Renormalisation of φ² and the exponent ν at two loops

1. On the premises

The order parameter is a real field φ with N ≥ 1 components in d = 4 − ε dimensions, with ε > 0. A configuration has the weight exp(−H), where

H = ∫ d^d r [ (∇φ)²/2 + t₀φ²/2 + g₀(φ²)²/4! ],  g₀ > 0.  (1)

The parameter t₀ is measured from its critical value and is taken proportional to τ = (T − T_c)/T_c, while g₀ is held constant. We work at τ ≥ 0 in zero external field and expand in the coupling and in ε. Loop integrals, written ∫_k = ∫ d^d k/(2π)^d, are continued analytically in d. Under this rule an integral without a scale, such as ∫_k 1/k², is zero. At t₀ = 0, therefore, a graph drops out if it contains a single line that closes on its own vertex.

Γ₂ and Γ₄ are the one-particle-irreducible vertex functions with two and four legs, signed so that their lowest terms are p² + t₀ and g₀. A Γ without an index is Euler's function. The correlation length ξ, the susceptibility χ and the specific heat C define the exponents for τ → 0:

ξ² = (∂Γ₂/∂p²)/Γ₂ at p = 0,  ξ ∝ τ^(−ν),
χ = 1/Γ₂(p = 0) ∝ τ^(−γ),  ∂C/∂τ ∝ τ^(−α−1).  (2)

At τ = 0 the exponent η is defined by Γ₂ ∝ p^(2−η).

2. On finding a temperature exponent at the critical point

Temperature enters (1) through the coefficient of φ²/2. Let this coefficient vary in space. The derivative of Γ₂ with respect to its Fourier component of momentum q is the vertex function with one insertion of φ²/2, written Γ₂₁, and its lowest term is 1. The variation of a propagator with t₀ is minus a product of two propagators. The graphs of Γ₂₁ thus arise from those of Γ₂ by splitting one line in two and feeding in the momentum q at the split.

For q ≠ 0 the two factors 1/k² and 1/(k + q)² are singular at different points, and each singularity is integrable near d = 4. We may therefore set t₀ = 0, and the poles in ε then come from large momenta. At q = 0 the factors would merge into 1/k⁴, which diverges at small k as well in four dimensions. This is why q is kept finite.

3. On which factors are needed

A connected graph with n four-point vertices, E legs and M insertions has I = 2n + M − E/2 internal lines and L = I − n − M + 1 loops. Its overall degree of divergence is Ld − 2I, which in four dimensions equals 4 − E − 2M. Odd E is excluded by the symmetry φ → −φ. The degree is then non-negative for Γ₂, Γ₄ and Γ₂₁, and for graphs without legs that have M ≤ 2.

We use the renormalisation theorem for the model (1) in dimensional regularisation. It states that three factors Z_φ, Z_u and Z_t remove the poles from all vertex functions with legs, order by order in a renormalised coupling u. In minimal subtraction each factor is 1 plus pure poles in ε, with coefficients that depend on u and are independent of momenta and of t₀. The factors found at t₀ = 0 therefore serve above the critical point too. With an arbitrary momentum scale μ we write

g₀ = (4π)^(d/2) μ^ε u₀/A(ε),  u₀ = Z_u u,  t₀ = Z_t t,
Γ₂^R = Z_φ Γ₂,  Γ₄^R = Z_φ² Γ₄.  (3)

The superscript R marks finite functions. The normalisation A(ε), with A(0) = 1, is fixed in note 5. Differentiating Γ₂^R with respect to t brings down one factor Z_t:

Γ₂₁^R = Z₂ Γ₂₁,  Z₂ = Z_φ Z_t.  (4)

The insertion graphs thus determine the product Z₂, and Z_φ has to be divided out to obtain the factor Z_t of the temperature variable.

4. On the weights of the graphs

In this note i, j, k, l, m, n label field components, and repeated labels are summed. Each vertex contributes −g₀W, with

W_ijkl = (δ_ij δ_kl + δ_ik δ_jl + δ_il δ_jk)/3.

Read W as a matrix from the pair (ij) to the pair (kl). With P = δ_ij δ_kl and Q = (δ_ik δ_jl + δ_il δ_jk)/2 it is W = (P + 2Q)/3. Contracting the deltas gives P² = NP, PQ = QP = P and Q² = Q, so that

W² = [(N + 4)P + 4Q]/9,
W³ = [(N² + 6N + 12)P + 8Q]/27.

W² belongs to the bubble, in which two vertices are joined by two lines. W³ belongs to the chain of two bubbles.

The other two-loop graph of Γ₄ is the nested graph. Two legs meet at one vertex, from which two lines run to two further vertices; these carry one leg each and are joined by a bubble. Its index factor is W_ijmn (W²)_mk,nl. Since W is symmetric in m and n, the second factor may be replaced by its symmetric part, which as a matrix from (mn) to (kl) is X = [2P + (N + 6)Q]/9. Hence

WX = [(3N + 10)P + (2N + 12)Q]/27.

We evaluate Γ₄ at the symmetric point, where the four momenta have equal length and the sum of any two has length q. The three ways of splitting the legs into pairs then have the same integrals. Averaging over them turns both P and Q into W, so the coefficients of P and Q simply add.

In the graphs needed here, two lines joining the same two points give a symmetry factor 1/2, and three give 1/6. There are three bubbles with factor 1/2, three chains with factor 1/4 and six nested graphs with factor 1/2, one for each choice of the two legs that meet. Their total weights are

b = (N + 8)/6,  c = (N² + 6N + 20)/36,  h = (5N + 22)/9.

An insertion carries δ_mn. Acting on it, P gives N and Q gives 1, so W and X both give (N + 2)/3. The bubble with an insertion at one end therefore has the weight

a = (N + 2)/6.

The chain with an insertion at one end has the weight a². The nested graph, with the insertion in place of the vertex where two legs meet, has the weight a.

The two-loop graph of Γ₂ is the sunset, in which three lines join two vertices. Its index factor is (W²)_ik,jk = (N + 2)δ_ij/3, so its weight is a/3. Substitution verifies two identities among the weights:

b = a + 1,  4c + 2h = 4b².  (5)

Let B, J and S be the integrals of the bubble, the nested graph and the sunset. With the tensors δ and W stripped off, the vertex functions at t₀ = 0 are, through two loops,

Γ₂ = p² − (a/3) g₀²S,
Γ₄ = g₀ [1 − b g₀B + c (g₀B)² + h g₀²J],
Γ₂₁ = 1 − a g₀B + a² (g₀B)² + a g₀²J.  (6)

5. On the one integral that gives all three

Consider the integral of 1/{(k²)^σ [(k + q)²]^ρ}. Feynman's formula combines the denominators with a parameter s between 0 and 1 and the weight s^(ρ−1) (1 − s)^(σ−1) Γ(σ + ρ)/[Γ(σ)Γ(ρ)]. After the shift k → k − sq the combined denominator is (k² + Δ)^(σ+ρ), with Δ = s(1 − s)q². The radial integration gives

∫_k (k² + Δ)^(−λ) = (4π)^(−d/2) Δ^(d/2−λ) Γ(λ − d/2)/Γ(λ).

With λ = σ + ρ, the remaining integral over s has the integrand s^(d/2−σ−1) (1 − s)^(d/2−ρ−1) and is Euler's beta integral. The result is

∫_k 1/{(k²)^σ [(k + q)²]^ρ} = (4π)^(−d/2) (q²)^(d/2−σ−ρ) G(σ, ρ),
G(σ, ρ) = Γ(d/2 − σ) Γ(d/2 − ρ) Γ(σ + ρ − d/2)/[Γ(σ) Γ(ρ) Γ(d − σ − ρ)].  (7)

The integral converges when σ and ρ are below d/2 and their sum is above it. Elsewhere (7) defines it by continuation.

The bubble is the case σ = ρ = 1, with G(1, 1) = Γ(1 − ε/2)² Γ(ε/2)/Γ(2 − ε), which behaves as 2/ε for small ε. We choose A(ε) = εG(1, 1)/2. Then u₀ reduces to g₀/(16π²) at ε = 0, and

g₀B(q) = 2u₀x/ε,  x = (μ/q)^ε.  (8)

6. On the nested integral and the sunset

The nested integral contains a bubble whose momentum involves an external momentum p:

J(q, p) = ∫_k B(|k − p|)/[k²(k + q)²].

Its poles do not depend on p. Indeed, the difference J(q, p) − J(q, 0) contains the factor (2/ε)(|k − p|^(−ε) − |k|^(−ε)), which tends to 2 ln(|k|/|k − p|) as ε → 0. This logarithm has integrable singularities and falls as 1/|k| at large k, so the difference is finite in four dimensions.

At p = 0 the bubble raises the power of k² from 1 to 1 + ε/2, and (7) applies a second time:

g₀²J = u₀²x² (4/ε²) G(1 + ε/2, 1)/G(1, 1).

Using Γ(z + 1) = zΓ(z), the ratio of the two G functions becomes

(1/2) [(1 − ε)/(1 − 3ε/2)] × Γ(1 + ε) Γ(1 − ε)²/[Γ(1 + ε/2)² Γ(1 − 3ε/2) Γ(1 − ε/2)].

For small z, ln Γ(1 + z) is linear in z up to O(z²). The shifts of the arguments from 1 add up to −ε in both numerator and denominator, so the quotient of Euler functions is 1 + O(ε²). The ratio is therefore (1/2)[1 + ε/2 + O(ε²)], and

g₀²J = u₀²x² (2/ε² + 1/ε + finite).  (9)

The sunset is S(p) = ∫_k B(k)/(k + p)², so it requires

G(ε/2, 1) = Γ(2 − ε) Γ(1 − ε/2) Γ(ε − 1)/[Γ(ε/2) Γ(3 − 3ε/2)].

For small ε, Γ(ε − 1) behaves as −1/ε and Γ(ε/2) as 2/ε, while Γ(3) = 2. Thus G(ε/2, 1) tends to −1/4. Multiplying by the factor 2/ε of the inner bubble gives

g₀²S = u₀² (μ/p)^(2ε) p² [−1/(2ε) + finite].  (10)

7. On the factors of the field and the coupling

By (6) and (10), Γ₂/p² has the pole term a u₀²/(6ε). At this order u₀ may be replaced by u, and the pole is cancelled by

Z_φ = 1 − a u²/(6ε) = 1 − (N + 2)u²/(36ε).  (11)

Next insert (8) and (9) into Γ₄ and use the second identity in (5). Apart from a factor that is finite at ε = 0, Γ₄^R equals

Z_φ² u₀ [1 − 2b u₀x/ε + u₀²x² (4b²/ε² + h/ε + finite)].

Put u₀ = u(1 + z₁u + z₂u²). The coefficient of u² is z₁ − 2bx/ε. Since x → 1 as ε → 0, minimal subtraction gives z₁ = 2b/ε. The coefficient of u³ is then, up to finite terms,

z₂ + 4b²(x² − 2x)/ε² + h x²/ε − a/(3ε),

where the last term comes from Z_φ². Write x² − 2x = (x − 1)² − 1. The quotient (x − 1)/ε tends to ln(μ/q), so (x − 1)²/ε² and (x² − 1)/ε are finite. The remaining poles require z₂ = 4b²/ε² − (h − a/3)/ε. With h − a/3 = (3N + 14)/6 this gives

Z_u = 1 + (N + 8)u/(3ε) + [(N + 8)²/(9ε²) − (3N + 14)/(6ε)] u².  (12)

8. On why φ² needs a factor of its own

Inserting (8) and (9) into the last line of (6) gives

Γ₂₁ = 1 − 2a u₀x/ε + u₀²x² [(4a² + 2a)/ε² + a/ε + finite].  (13)

This has a pole at first order in the coupling, whereas Z_φ departs from 1 at second order. Rescaling the two fields in φ² therefore cannot make the insertion finite.

Put Z₂ = 1 + y₁u + y₂u². The first order of Z₂Γ₂₁ gives y₁ = 2a/ε. At second order the one-loop term of (13) enters twice: once multiplied by y₁, and once through the term z₁u² in u₀. The coefficient of u² is, up to finite terms,

y₂ − 4a(a + b)x/ε² + x² [2a(2a + 1)/ε² + a/ε].

Expanding x = 1 + ε ln(μ/q) + … produces terms in ln(μ/q)/ε, which a momentum-independent y₂ could not cancel. Their total coefficient is −4a(a + b) + 4a(2a + 1) = 4a(a + 1 − b), and this vanishes by the first identity in (5). The double poles then combine into 2a(2a + 1)(x² − 2x)/ε², and the argument of note 7 gives y₂ = 2a(2a + 1)/ε² − a/ε. In terms of N,

Z₂ = 1 + (N + 2)u/(3ε) + [(N + 2)(N + 5)/(9ε²) − (N + 2)/(6ε)] u².  (14)

By (4), ln Z_t = ln Z₂ − ln Z_φ. The u² term of ln Z₂ is y₂ − y₁²/2, whose double pole is 2a(a + 1)/ε² = 2ab/ε². Subtracting ln Z_φ adds a/(6ε) to the simple pole −a/ε. Hence

ln Z_t = 2a u/ε + [2ab/ε² − 5a/(6ε)] u² + O(u³).  (15)

9. On how poles turn into finite flow functions

The bare parameters g₀ and t₀ do not depend on μ. Holding them fixed, define

β(u) = μ du/dμ,  η(u) = μ d ln Z_φ/dμ,  κ(u) = μ d ln t/dμ.

By (3), u₀ is proportional to μ^(−ε), so β du₀/du = −εu₀. Expanding the quotient gives β = −εu[1 − z₁u + 2(z₁² − z₂)u² + …]. The double poles cancel in z₁² − z₂, and the prefactor ε removes the simple ones:

β(u) = −εu + (N + 8)u²/3 − (3N + 14)u³/3 + O(u⁴).  (16)

The Z factors depend on μ through u, so μ d/dμ acts on them as β d/du. From (11),

η(u) = (N + 2)u²/18 + O(u³).  (17)

Since t = t₀/Z_t, we have κ = −β d ln Z_t/du. With (15) and (16),

κ = (εu − 2bu² + …) {2a/ε + [4ab/ε² − 5a/(3ε)] u + …}.

At order u² the pole +4ab/ε from the first product cancels the pole −4ab/ε from the second. What remains is κ = 2au − 5au²/3. We define 1/ν(u) = 2 − κ(u), so that

1/ν(u) = 2 − (N + 2)u/3 + 5(N + 2)u²/18 + O(u³).  (18)

The coefficient 5/18 has two sources: Z₂ contributes 1/3, and dividing by Z_φ contributes −1/18. Note 11 shows that ν(u) at the fixed point is the exponent defined in (2).

10. On the fixed point

A fixed point u* is a zero of β. Insert u* = u₁ε + u₂ε² into β/u = 0. The order ε gives u₁ = 3/(N + 8). The order ε² gives (N + 8)u₂ = (3N + 14)u₁². Thus

u* = 3ε/(N + 8) + 9(3N + 14)ε²/(N + 8)³ + O(ε³).  (19)

The omitted u⁴ term of β changes u* at order ε³. The u³ term fixes u₂, which enters the term of (18) linear in u. The exponent at order ε² therefore needs the two-loop coupling factor as well as the two-loop insertion.

The slope of β at the fixed point is

ω = ε − 3(3N + 14)ε²/(N + 8)² + O(ε³),

which is positive for small ε. When the scale is lowered from μ to ℓμ, a small deviation u − u* is multiplied by ℓ^ω. The fixed point thus attracts the coupling as ℓ → 0.

Equation (19) is to be used as a series. If (16) is cut off after u³ and β/u = 0 is solved as a quadratic equation, the discriminant is negative for ε > (N + 8)²/[12(3N + 14)]. For N = 3 this bound is 0.438, so the cut-off polynomial has no positive zero at ε = 1.

11. On the passage from κ to ν and γ

First take κ and η at their fixed-point values, written κ* and η*. Changing μ to ℓμ at fixed bare parameters multiplies t by ℓ^κ* and Z_φ by ℓ^η*, and it leaves the bare Γ₂ unchanged. By (3),

Γ₂^R(p, t, μ) = ℓ^(−η*) Γ₂^R(p, ℓ^κ* t, ℓμ).

Both Γ₂^R and t have the dimension of a momentum squared, so Γ₂^R = μ²F(p/μ, t/μ²) with a dimensionless function F. Using this form on the right-hand side gives

Γ₂^R(p, t, μ) = μ² ℓ^(2−η*) F(p/(ℓμ), ℓ^(κ*−2) t/μ²).  (20)

At t = 0 the choice ℓ = p/μ yields Γ₂^R ∝ p^(2−η*), so η = η*.

For t > 0 choose ℓ = (t/μ²)^(1/(2−κ*)), which makes the second argument of F equal to 1. The function F(y, 1) = 1 + y² + O(u*) is built from massive propagators, so each order is regular in y² at y = 0. The definitions (2) then give

ξ ∝ 1/(ℓμ) ∝ t^(−1/(2−κ*)),  χ ∝ ℓ^(−(2−η)).

At fixed μ and u, the variable t is proportional to t₀ and hence to τ. Therefore

1/ν = 2 − κ(u*),  γ = ν(2 − η).  (21)

Now let the coupling start away from u*, within its range of attraction. The factor ℓ^κ* is replaced by the exponential of ∫ κ d ln ℓ along the flow. Because κ − κ* vanishes as ℓ^ω, the integral of this difference converges for ℓ → 0 and supplies a constant factor. The same holds for η. The starting coupling thus changes the amplitudes and leaves the exponents (21) as they are.

12. On the specific heat

Let f be minus the logarithm of the partition function per unit volume. Its derivatives with respect to t₀ are the graphs without legs. By note 3, those with up to two insertions have overall divergences, which the factors in (3) do not remove. With three insertions the degree is −2, so the third derivative needs no further subtraction. We therefore use

f₃ = t³ ∂³f/∂t³ = t₀³ ∂³f/∂t₀³.

The second form shows that f₃ is independent of μ at fixed bare parameters. Its dimension is that of an inverse volume, so f₃ = μ^d Φ(t/μ²). The rescaling of note 11 gives f₃ = (ℓμ)^d Φ(1), which is proportional to t^(dν).

The constant Φ(1) does not vanish for small ε. At lowest order f = (N/2) ∫_k ln(k² + t), whose third derivative N ∫_k (k² + t)^(−3) is finite and positive. The singular part of C is proportional to −∂²f/∂t², so ∂C/∂τ ∝ τ^(dν−3). Comparison with (2) gives

α = 2 − dν.  (22)

13. On collecting the orders in ε

Insert (19) into (18). The term linear in u contributes

−(N + 2)ε/(N + 8) − 3(N + 2)(3N + 14)ε²/(N + 8)³,

and the quadratic term contributes 5(N + 2)ε²/[2(N + 8)²]. Over the common denominator 2(N + 8)³, the ε² terms have the numerator (N + 2)[−6(3N + 14) + 5(N + 8)] = −(N + 2)(13N + 44). The result is

1/ν = 2 − (N + 2)ε/(N + 8) − (N + 2)(13N + 44)ε²/[2(N + 8)³] + O(ε³).  (23)

Write this as 2 − k₁ε − k₂ε². Its reciprocal is 1/2 + k₁ε/4 + (k₂/4 + k₁²/8)ε² + O(ε³). Equations (17) and (19) give η, and (21) and (22) with d = 4 − ε give γ and α. Each of the following lines holds up to O(ε³):

ν = 1/2 + (N + 2)ε/[4(N + 8)] + (N + 2)(N² + 23N + 60)ε²/[8(N + 8)³],
η = (N + 2)ε²/[2(N + 8)²],
γ = 1 + (N + 2)ε/[2(N + 8)] + (N + 2)(N² + 22N + 52)ε²/[4(N + 8)³],
α = (4 − N)ε/[2(N + 8)] − (N + 2)²(N + 28)ε²/[4(N + 8)³].  (24)

The premises of (23) and (24) are the rotationally symmetric model (1), zero field, the limit τ → 0 from above, a coupling attracted to u*, and the expansion in ε.

14. On what depends on the conventions

Suppose that u is replaced by a smooth invertible function v(u), and t by Y(u)t with a finite positive Y. By the chain rule, the new coupling has the flow function β dv/du, and κ is replaced by κ + β d ln Y/du. The first vanishes where β does, and there the second equals κ*. A finite factor in Z_φ leaves η* unchanged for the same reason. The coefficients in (18) thus belong to the convention (3), while the exponents (23) and (24) are unaffected by these changes.

15. On the correlation length of a model antiferromagnet

Take a model cubic antiferromagnet with isotropic short-range exchange. Its order parameter is the three-component staggered magnetisation, which we assume to be described by (1) with N = 3 and d = 3. Momenta are measured from the ordering wave vector, and T_c is the Néel temperature. As a further prescription we cut off the series in ε at a stated order and then set ε = 1.

Assume T_c = 80 K and an amplitude ξ₀ = 0.2 nm, and assume that ξ = ξ₀τ^(−ν) holds at T = 80.8 K, where τ = 0.010. The lengths below are those of this model. For N = 3, (23) reads

1/ν = 2 − 0.4545 ε − 0.1559 ε².

With the same amplitude at each order, this gives:

order ε⁰: ν = 1/2 and ξ = 2 nm;
order ε¹: ν = 0.647 and ξ = 3.94 nm;
order ε²: ν = 0.720 and ξ = 5.50 nm.

The two-loop term lengthens ξ by a factor of 1.40 over the one-loop value. With η = 0.0207 from (24), the relations (21) and (22) give γ = 1.42 and α = −0.159.

Cutting off the series (24) instead gives ν = 0.678, ξ = 4.55 nm, γ = 1.35 and α = −0.100. The two prescriptions agree through ε², so a two-loop calculation does not decide between them. Halving τ multiplies ξ by 2^ν, which is 1.65 in the first prescription and 1.60 in the second, whatever the value of ξ₀. Both give α < 0. The derivative ∂C/∂τ ∝ τ^(−α−1) is then integrable at τ = 0, so the specific heat of the model stays finite as its correlation length diverges.

The two-loop curves for ν run together near four dimensions and part as ε grows, reaching a gap of 0.041 at ε = 1. They are plotted for N = 3 from the series (23) for 1/ν and the series (24) for ν, each cut off after ε², beside the one-loop result of (23) and the lowest-order value 1/2. In three dimensions the gap between the prescriptions is more than half of the shift of 0.073 that the two-loop term of (23) produces in ν.

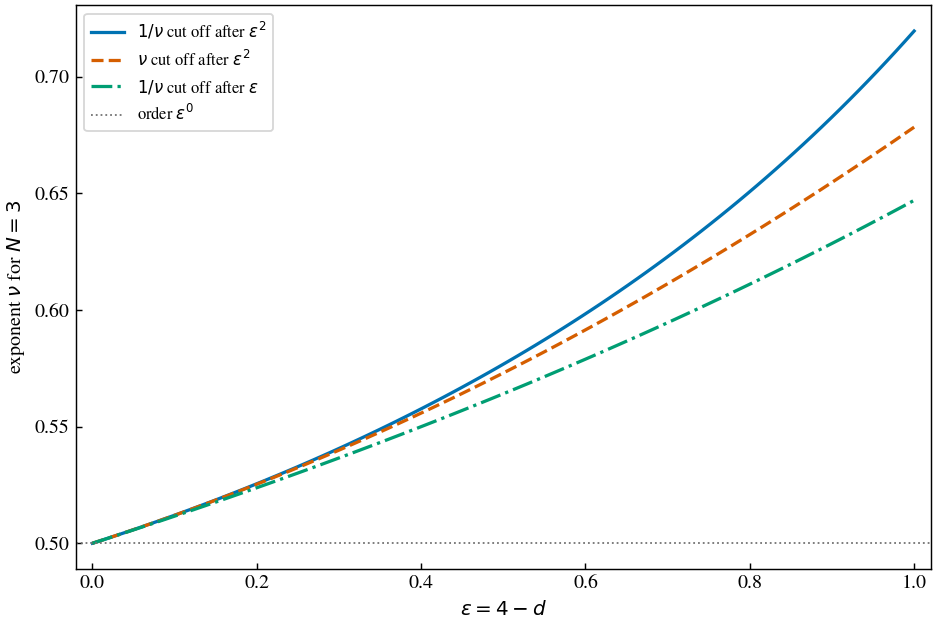

